# Slip zone beneath an oxidation-mask edge: solution key

## Question

A nitride oxidation mask of thickness $h$ carries a uniform in-plane stress $s$ and ends along a straight edge on a silicon wafer. The wafer is modelled as an isotropic elastic half-space. Its critical shear stress is $\tau_c$.

(a) Find the edge force per unit length, and show in two independent ways that in the line-force limit the in-plane maximum shear exceeds $\tau_c$ inside two circles of diameter

$$D=\frac{F}{\pi\tau_c},\qquad F=|s|h,$$

which touch at the edge, have their centres on the surface line and are cut in half by the surface.

(b) Evaluate the zone for a mask of 150 nm with a tension of 0.8 GPa on oxygen-strengthened Czochralski silicon at 1000 °C. The critical shear stress at this temperature is an assumed 10 MPa.

(c) State what each derivation assumes.

## Conventions and edge force (3 marks)

The wafer fills $z>0$, with $z$ pointing down into it. The edge is the line $x=z=0$ and runs along $y$. The mask covers $x>0$. Tensile stress is positive. Nothing depends on $y$, and there is no displacement along $y$ (plane strain). In polar coordinates $x=r\cos\theta$ and $z=r\sin\theta$, with $0\le\theta\le\pi$, so $\theta=0$ is the masked surface and $\theta=\pi$ the open surface.

Cut the mask at a distance from the edge where its stress has the uniform value $s$. The strip between the edge and the cut is pulled by the rest of the mask with the force $+sh$ per unit length along $x$. Its end face is free. Equilibrium therefore requires the wafer to pull the strip with $-sh$, and by reaction the strip pulls the wafer with

$$P=+sh .$$

A tensile mask thus pulls the wafer surface towards the masked side. A compressive mask has $P<0$ and pushes it the other way. In both cases $|P|=F=|s|h$.

The line-force limit lets $h$ and the width over which the force is transferred go to zero at fixed $P$. The force in the mask acts at half its thickness, so its moment about the surface is $Fh/2$ in magnitude. This moment vanishes in the limit, and a tangential line force $P$ remains.

## Derivation 1: scaling and equilibrium in polar coordinates (8 marks)

**Step 1: dependence on $r$.** The load is described by $P$ alone, a force per length. The half-space has no length of its own, and the stress is required to vanish at infinity. A stress linear in $P$ must then be $P/r$ times a function of $\theta$ and of the dimensionless Poisson ratio. Write

$$\sigma_{rr}=\frac{f(\theta)}{r},\qquad \sigma_{\theta\theta}=\frac{g(\theta)}{r},\qquad \sigma_{r\theta}=\frac{q(\theta)}{r}.$$

**Step 2: equilibrium.** Without body forces the two equations of equilibrium are

$$\frac{\partial\sigma_{rr}}{\partial r}+\frac1r\frac{\partial\sigma_{r\theta}}{\partial\theta}+\frac{\sigma_{rr}-\sigma_{\theta\theta}}{r}=0,$$

$$\frac{\partial\sigma_{r\theta}}{\partial r}+\frac1r\frac{\partial\sigma_{\theta\theta}}{\partial\theta}+\frac{2\sigma_{r\theta}}{r}=0 .$$

Inserting the forms of Step 1 and multiplying by $r^2$ gives

$$-f+q'+f-g=0\;\Rightarrow\; g=q',$$

$$-q+g'+2q=0\;\Rightarrow\; g'=-q .$$

Hence $q''=-q$, with the solution $q=a_1\cos\theta+a_2\sin\theta$ and $g=-a_1\sin\theta+a_2\cos\theta$.

**Step 3: free surface.** Away from the edge the surface carries no traction, so $q(0)=0$ and $g(0)=0$. These give $a_1=0$ and $a_2=0$. Both $\sigma_{\theta\theta}$ and $\sigma_{r\theta}$ therefore vanish throughout the wafer, and the conditions at $\theta=\pi$ are met as well. The in-plane stress is purely radial.

**Step 4: compatibility.** In an isotropic body in plane strain without body forces, the sum of the in-plane normal stresses is harmonic. Here the sum is $f/r$, and

$$\nabla^2\frac{f}{r}=\frac{2f-f+f''}{r^3}=\frac{f+f''}{r^3}=0 .$$

Thus $f=A\cos\theta+B\sin\theta$.

**Step 5: force balance.** Consider the half-disc $r<R$. The mask applies $P$ along $x$, and the surrounding silicon applies the traction $\sigma_{rr}$ along the outward radius. Balance along $x$ and $z$ reads

$$P+\int_0^\pi f\cos\theta\,d\theta=P+\frac{\pi A}{2}=0,$$

$$\int_0^\pi f\sin\theta\,d\theta=\frac{\pi B}{2}=0 .$$

So $A=-2P/\pi$, $B=0$, and

$$\sigma_{rr}=-\frac{2P}{\pi}\frac{\cos\theta}{r}.$$

For a tensile mask the silicon below the mask is in radial compression and the silicon on the open side in radial tension.

**Step 6: maximum shear.** The in-plane principal stresses are $\sigma_{rr}$ and $0$. The in-plane maximum shear is half their difference in magnitude:

$$\tau_{\max}=\frac{F}{\pi}\frac{|\cos\theta|}{r}.$$

**Step 7: the zone.** The condition $\tau_{\max}>\tau_c$ is $r<D|\cos\theta|$ with $D=F/(\pi\tau_c)$. Multiplication by $r$ gives $x^2+z^2<D|x|$, and completing the square gives

$$\left(|x|-\frac D2\right)^2+z^2<\left(\frac D2\right)^2,\qquad z>0 .$$

These are the lower halves of two circles of diameter $D$ with centres at $x=\pm D/2$, $z=0$. Both circles pass through the edge and touch there. This is the stated result.

## Derivation 2: superposition of surface waves of traction (8 marks)

**Step 1: load.** Spread the force over a width $w$, to be taken to zero at the end:

$$p(x)=\frac P\pi\frac{w}{x^2+w^2}=\frac P\pi\int_0^\infty e^{-kw}\cos kx\,dk .$$

The integral of $p$ over all $x$ is $P$. The outward normal of the wafer surface points along $-z$, so the boundary conditions at $z=0$ are $\sigma_{xz}=-p(x)$ and $\sigma_{zz}=0$.

**Step 2: one wave.** Derive the stresses from an Airy function $\phi$:

$$\sigma_{xx}=\frac{\partial^2\phi}{\partial z^2},\qquad \sigma_{zz}=\frac{\partial^2\phi}{\partial x^2},\qquad \sigma_{xz}=-\frac{\partial^2\phi}{\partial x\,\partial z}.$$

This satisfies equilibrium, and compatibility requires $\nabla^4\phi=0$. The shear load is even in $x$, so take $\phi_k=\zeta(z)\sin kx$ with $k>0$. Then

$$\left(\frac{d^2}{dz^2}-k^2\right)^2\zeta=0 .$$

The solutions that decay with depth are $\zeta=(c_1+c_2z)e^{-kz}$. The condition $\sigma_{zz}=0$ at $z=0$ gives $c_1=0$. The shear stress at the surface is then $-c_2k\cos kx$. Matching it to $-(P/\pi)e^{-kw}\cos kx$ gives $c_2=Pe^{-kw}/(\pi k)$, hence

$$\phi_k=\frac{P}{\pi k}\,z\,e^{-k(z+w)}\sin kx .$$

**Step 3: sum over waves.** Differentiate $\phi_k$ and integrate over $k$, with $Z=z+w$:

$$\sigma_{xx}=\frac P\pi\int_0^\infty(kz-2)\,e^{-kZ}\sin kx\,dk,$$

$$\sigma_{zz}=-\frac P\pi\int_0^\infty kz\,e^{-kZ}\sin kx\,dk,$$

$$\sigma_{xz}=-\frac P\pi\int_0^\infty(1-kz)\,e^{-kZ}\cos kx\,dk .$$

The real and imaginary parts of $\int_0^\infty e^{-k(Z-ix)}dk=1/(Z-ix)$ supply

$$\int_0^\infty e^{-kZ}\cos kx\,dk=\frac{Z}{x^2+Z^2},\qquad \int_0^\infty e^{-kZ}\sin kx\,dk=\frac{x}{x^2+Z^2}.$$

Applying $-\partial/\partial Z$ to these gives

$$\int_0^\infty k e^{-kZ}\cos kx\,dk=\frac{Z^2-x^2}{(x^2+Z^2)^2},\qquad \int_0^\infty k e^{-kZ}\sin kx\,dk=\frac{2xZ}{(x^2+Z^2)^2}.$$

**Step 4: line-force limit.** At a fixed point with $z>0$ let $w\to0$, so $Z\to z$. With $r^2=x^2+z^2$,

$$\sigma_{xx}=\frac P\pi\left(\frac{2xz^2}{r^4}-\frac{2x}{r^2}\right)=-\frac{2P}{\pi}\frac{x^3}{r^4},$$

$$\sigma_{zz}=-\frac{2P}{\pi}\frac{xz^2}{r^4},$$

$$\sigma_{xz}=-\frac P\pi\left(\frac{z}{r^2}-\frac{z(z^2-x^2)}{r^4}\right)=-\frac{2P}{\pi}\frac{x^2z}{r^4}.$$

**Step 5: maximum shear.** For a plane stress tensor with these components,

$$\tau_{\max}^2=\left(\frac{\sigma_{xx}-\sigma_{zz}}2\right)^2+\sigma_{xz}^2
=\frac{P^2}{\pi^2}\,\frac{x^2(x^2-z^2)^2+4x^4z^2}{r^8}.$$

The numerator is $x^2\left[(x^2-z^2)^2+4x^2z^2\right]=x^2(x^2+z^2)^2=x^2r^4$. Therefore

$$\tau_{\max}=\frac{F}{\pi}\frac{|x|}{x^2+z^2}.$$

**Step 6: the zone.** The contour $\tau_{\max}=\tau_c$ is $x^2+z^2=(F/\pi\tau_c)|x|$. It meets the surface at $x=0$ and at $|x|=F/(\pi\tau_c)$. On each side it is a circle having the segment between these two points as diameter. Inside the circles $x^2+z^2$ is smaller than $(F/\pi\tau_c)|x|$, so the shear exceeds $\tau_c$. The part with $z>0$ is the slip zone, in agreement with Derivation 1.

## Evaluation (6 marks)

**Size.** The edge force is $F=|s|h=$ 120 N/m. The results of the model are:

| Quantity | Formula | Value |
|---|---|---|
| Reach along the surface, each side | $D=F/(\pi\tau_c)$ | 3820 nm |
| Greatest depth | $D/2$ | 1910 nm |
| Cross-section of both half-discs | $\pi D^2/4$ | 1.15 × 10⁷ nm² |
| Reach in mask thicknesses | $D/h=\lvert s\rvert/(\pi\tau_c)$ | 25.5 |

The greatest depth occurs at $|x|=D/2$. Vertically below the edge, at $x=0$ and $z>0$, all three in-plane stress components vanish.

The in-plane maximum shear $\tau_{\max}$ is plotted against the lateral distance $|x|$ from the edge, on either side, at the depths $D/4$, $D/2$ and $D$, for $F=$ 120 N/m and $\tau_c=$ 10 MPa. At each depth it rises from zero below the edge to a maximum and then falls off. At $z=D/4$ it exceeds $\tau_c$ over a range of $|x|$, at $z=D/2$ it only touches $\tau_c$, and at $z=D$ it stays below.

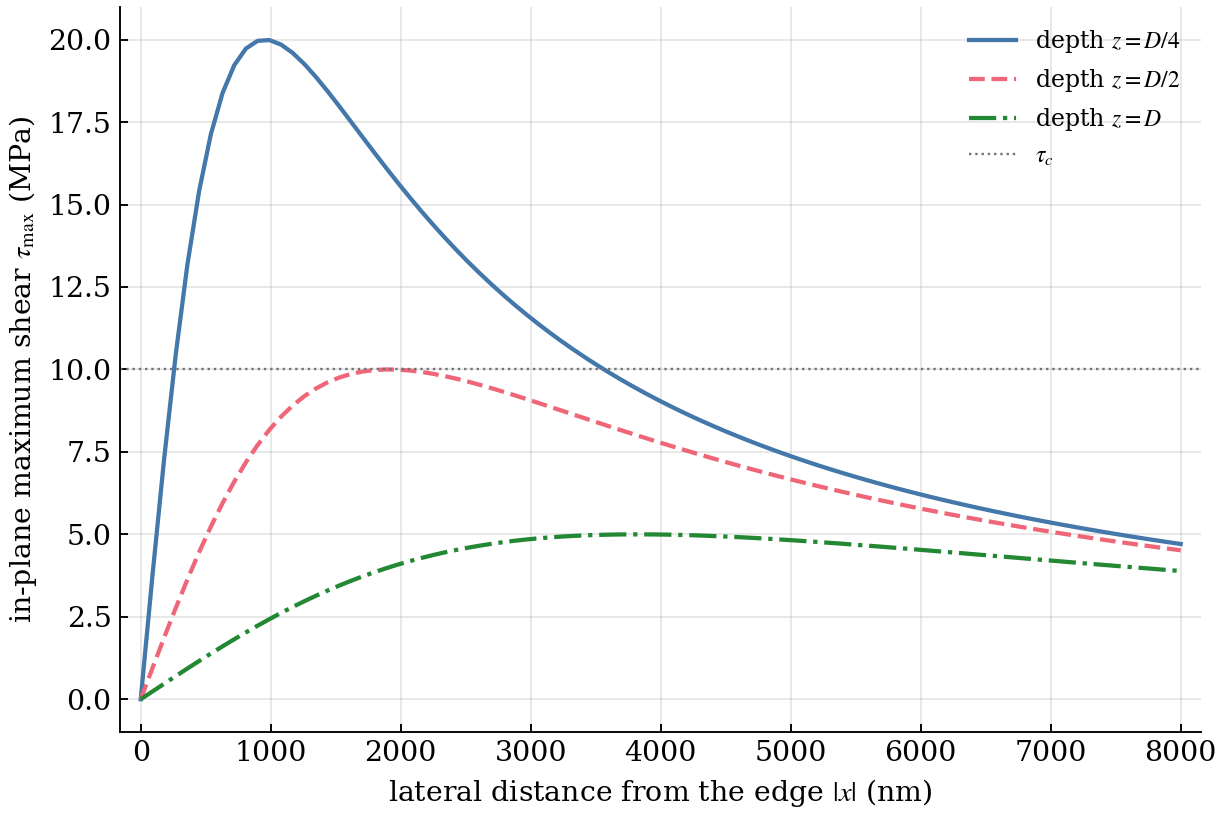

**Two test points.** At a lateral distance of 1000 nm from the edge, on either side, the shear is 19.1 MPa at a depth of 1000 nm and 7.64 MPa at a depth of 2000 nm. The first point lies inside the zone and the second outside. The boundary at this lateral distance lies at the depth $\sqrt{D|x|-x^2}=$ 1680 nm.

**Effect of strengthening.** Give a comparison wafer without oxygen strengthening an assumed critical shear stress of 5 MPa. Under the same mask its zone reaches 7640 nm along the surface. Since $D\propto1/\tau_c$, the linear size of the zone differs between the wafers by the factor 2, and its cross-section by the square of this factor, 4.

**Mask thickness for a prescribed depth.** Let the zone be allowed to reach a depth $d$. Setting $D/2=d$ gives

$$h_{\max}=\frac{2\pi\tau_c d}{|s|}.$$

For $d=$ 1000 nm, with the stress and the strengthened wafer unchanged, $h_{\max}=$ 78.5 nm.

**Meaning for slip systems.** In plane strain the stress along the edge is $\sigma_{yy}=\nu(\sigma_{xx}+\sigma_{zz})=\nu\sigma_{rr}$. For a Poisson ratio $0\le\nu\le1/2$ it lies between the two in-plane principal stresses $0$ and $\sigma_{rr}$. The in-plane maximum shear is then the largest shear on any plane in any direction. Outside the two half-discs no slip system, whatever its orientation, has a resolved shear above $\tau_c$. Inside them, the resolved shear on a given slip system depends on its orientation and can be smaller than $\tau_{\max}$.

## What each derivation assumes (5 marks)

**Both derivations** assume:

- a flat, linear elastic, isotropic half-space in plane strain, with no stress other than that caused by the edge;
- a straight mask edge, with any other edge infinitely far away;
- a tangential line force as the whole action of the mask;
- a zone defined by the elastic stress, without the redistribution of stress that slip itself causes.

Isotropy requires $2C_{44}/(C_{11}-C_{12})=1$. The compiled elastic constants of silicon (Oses 2018, temperature not stated) give 1.56 for this ratio, so isotropy is an idealisation here. The elastic moduli themselves do not appear in $D$.

**Derivation 1** assumes a concentrated force from the outset. It also assumes that the load introduces no length and no further constant such as a couple. This fixes the decay as $1/r$; equilibrium, the free surface, compatibility and the force balance then fix the angular dependence. It uses no superposition of loads.

**Derivation 2** assumes that the traction can be written as a superposition of waves, and that the stress of each wave decays with depth. It does not presuppose the $1/r$ law or a radial stress: both follow from the integrals. The line force enters at the end through $w\to0$, and for $w>0$ the integrals of Step 3 give a finite stress at the edge.